# Composition of a pseudomorphic Ge$_{1-x}$Sn$_x$ layer from its peak separation

**Claim.** A coherent layer on a (001) cubic substrate has the perpendicular mismatch $F=(1+2C_{12}/C_{11})f$, where $f$ is its relaxed mismatch. To first order in $f$, its symmetric peak moves by $-F\tan\theta_B$. I derive both statements from a layer with two atomic planes and one unknown length, then invert the peak separation for $x$.

## Conventions and inputs

Let $a_s$ be the substrate lattice parameter, $a_L$ that of the relaxed layer, and $c$ the perpendicular parameter of the coherent layer. I refer both mismatches to the substrate:

$$f=\frac{a_L-a_s}{a_s},\qquad F=\frac{c-a_s}{a_s}.$$

The angle $\theta$ is half the scattering angle, and $\delta=\theta_L-\theta_B$ is the layer peak minus the substrate peak. On a $2\theta$ axis the separation is $2\delta$.

I treat a model of Ge$_{1-x}$Sn$_x$ on Ge with $x=$ 0.08 and a wavelength of 1.54 Å. These parameters are assumed:

- The substrate has $a_s=$ 5.66 Å, and the Sn end member has $a_{\mathrm{Sn}}=$ 6.49 Å.
- The relaxed parameter is linear in composition, $a_L=a_s+x(a_{\mathrm{Sn}}-a_s)$.
- The layer has the elastic constants of Ge, for which I take the compiled values $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa (Råsander 2015).

With $\eta=(a_{\mathrm{Sn}}-a_s)/a_s$, the mismatch is $f=\eta x$. Here it equals 0.0117.

## Two planes, one unknown

I place one atom in each cubic cell. Springs of stiffness $k_1$ join atoms along cell edges, and springs of stiffness $k_2$ join them along face diagonals. All springs are unstretched in the relaxed cube of side $a_L$. Their energy is quadratic in the elongation, which I take to first order in strain.

The layer consists of two such planes, parallel to the surface. Coherence fixes the in-plane period of both at $a_s$. The gap $c$ is free, and no external force acts on the upper plane.

Each atom of the lower plane has one vertical spring and four diagonal springs to the upper plane. The vertical spring stretches by $c-a_L$. A diagonal spring stretches by the sum of its horizontal and vertical changes divided by $\sqrt2$. The energy per atom of the lower plane that depends on $c$ is therefore

$$W(c)=\frac{k_1}{2}(c-a_L)^2+k_2\,(a_s+c-2a_L)^2 .$$

Setting $dW/dc=0$ gives

$$k_1(c-a_L)+2k_2(a_s+c-2a_L)=0,$$

$$c=a_L+\frac{2k_2}{k_1+2k_2}(a_L-a_s).$$

The second derivative is $k_1+2k_2$, so positive springs make this a minimum. I subtract $a_s$ and divide by it:

$$F=\left(1+\frac{2k_2}{k_1+2k_2}\right)f .$$

No power of $f$ has been dropped after the energy was defined.

## Matching the springs to elastic constants

In the bulk of the same spring lattice, let $p$ be the in-plane strain and $z$ the perpendicular strain, both relative to the relaxed cube. Each cell holds three edge springs and six face-diagonal springs. Their energy divided by the cell volume is

$$u=\frac{1}{a_L}\left[\frac{k_1}{2}(2p^2+z^2)+k_2\left(2p^2+(p+z)^2\right)\right].$$

The continuum energy density of a cubic crystal without shear is

$$u=\frac{C_{11}}{2}(2p^2+z^2)+C_{12}(p^2+2pz).$$

Equating coefficients yields

$$C_{11}=\frac{k_1+2k_2}{a_L},\qquad C_{12}=\frac{k_2}{a_L}.$$

For the model layer, $k_1=$ 18.9 N/m and $k_2=$ 27.5 N/m. Both are positive. The two-plane result becomes

$$F=\left(1+\frac{2C_{12}}{C_{11}}\right)f .$$

The continuum argument gives the same answer. A free surface requires $C_{11}z+2C_{12}p=0$, with $p=(a_s-a_L)/a_L=-f/(1+f)$. Hence $z=2(C_{12}/C_{11})f/(1+f)$, and

$$\frac{c}{a_s}=(1+f)(1+z)=1+f+\frac{2C_{12}}{C_{11}}f .$$

The factor $1+f$ cancels, so the relation is linear in $f$ within linear elasticity. The multiplier is 1.74, and $F=$ 0.0205.

## Where the layer peak sits

I use single scattering without refraction, give both planes the same angle-independent scattering strength, and leave out interference with the substrate. The phase difference between the planes is $\varphi=4\pi c\sin\theta/\lambda$, so the intensity is proportional to

$$|1+e^{i\varphi}|^2=4\cos^2(\varphi/2).$$

It is largest at $\varphi=2\pi m$. I choose $m=4$, which is the 004 reflection of a cell of height $c$:

$$\sin\theta_L=\frac{2\lambda}{c},\qquad \sin\theta_B=\frac{2\lambda}{a_s}.$$

More planes leave this angle unchanged. The springs connect neighbouring planes, so every gap relaxes to the same $c$, and all amplitudes are in phase at the same $\theta_L$.

Dividing the two conditions gives the closed form

$$\delta=\arcsin\!\left(\frac{\sin\theta_B}{1+F}\right)-\theta_B .$$

Differentiating $\sin\theta_L=\sin\theta_B/(1+F)$ gives $d\theta_L/dF=-\tan\theta_L/(1+F)$. A second differentiation, evaluated at $F=0$, supplies the next term:

$$\delta=-F\tan\theta_B+F^2\tan\theta_B\left(1+\tfrac12\tan^2\theta_B\right)+O(F^3).$$

The first term is the general statement. The second has the opposite sign for a layer with $F>0$.

With $\theta_B=$ 32.968°, the model gives:

| Expression for the shift | $\delta$ (degrees) |
|---|---|
| First order, $-F\tan\theta_B$ | -0.7604 |
| Through second order | -0.7416 |
| Closed form | -0.7421 |

## Reading the composition back

The closed form inverts without expansion:

$$x=\frac{1}{\eta\,(1+2C_{12}/C_{11})}\left[\frac{\sin\theta_B}{\sin(\theta_B+\delta)}-1\right].$$

I feed in the maximum of the two-plane intensity and recover $x=$ 0.08000. Two shortcuts applied to the same peak give different values:

- The first-order rule, $x=-\delta/[\eta(1+2C_{12}/C_{11})\tan\theta_B]$, returns 0.07807. This is too low, because the positive second-order term reduces the size of the shift.
- Treating the layer as relaxed means setting $F=f$. That returns 0.1395, too high by the factor $1+2C_{12}/C_{11}$.

The inversion also tells me how an angular error propagates:

$$\frac{dx}{d\delta}=-\frac{(1+F)\cot\theta_L}{\eta\,(1+2C_{12}/C_{11})}.$$

An error of 0.002° in $\delta$ changes $x$ by 2.2 × 10⁻⁴ in magnitude, with the lattice and elastic parameters held fixed.

The peak shift $\delta$ is plotted against the Sn fraction $x$ at a wavelength of 1.54 Å, with $a_s$, $a_{\mathrm{Sn}}$, $C_{11}$ and $C_{12}$ fixed at the values above. The first-order line touches the closed form at $x=0$ and falls below it as $x$ grows, so at a given shift it returns too little Sn. The relaxed curve is much shallower and reaches the same shift only at a larger $x$.

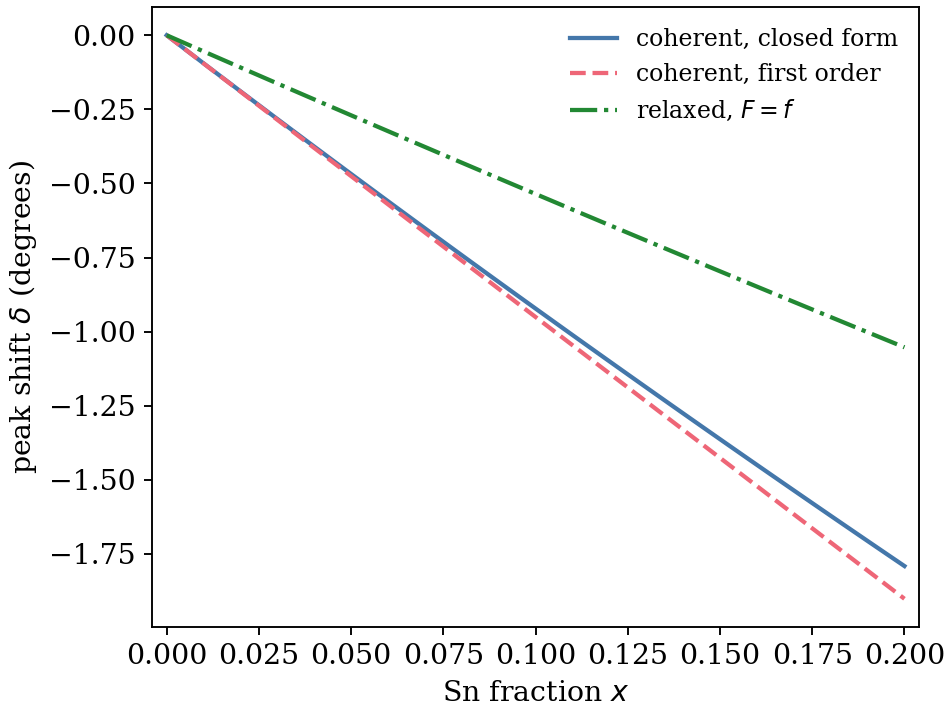

So the two-plane model reproduces the perpendicular mismatch of linear elasticity, and the tangent rule is the first-order term of its peak shift. For the composition I keep the sine ratio.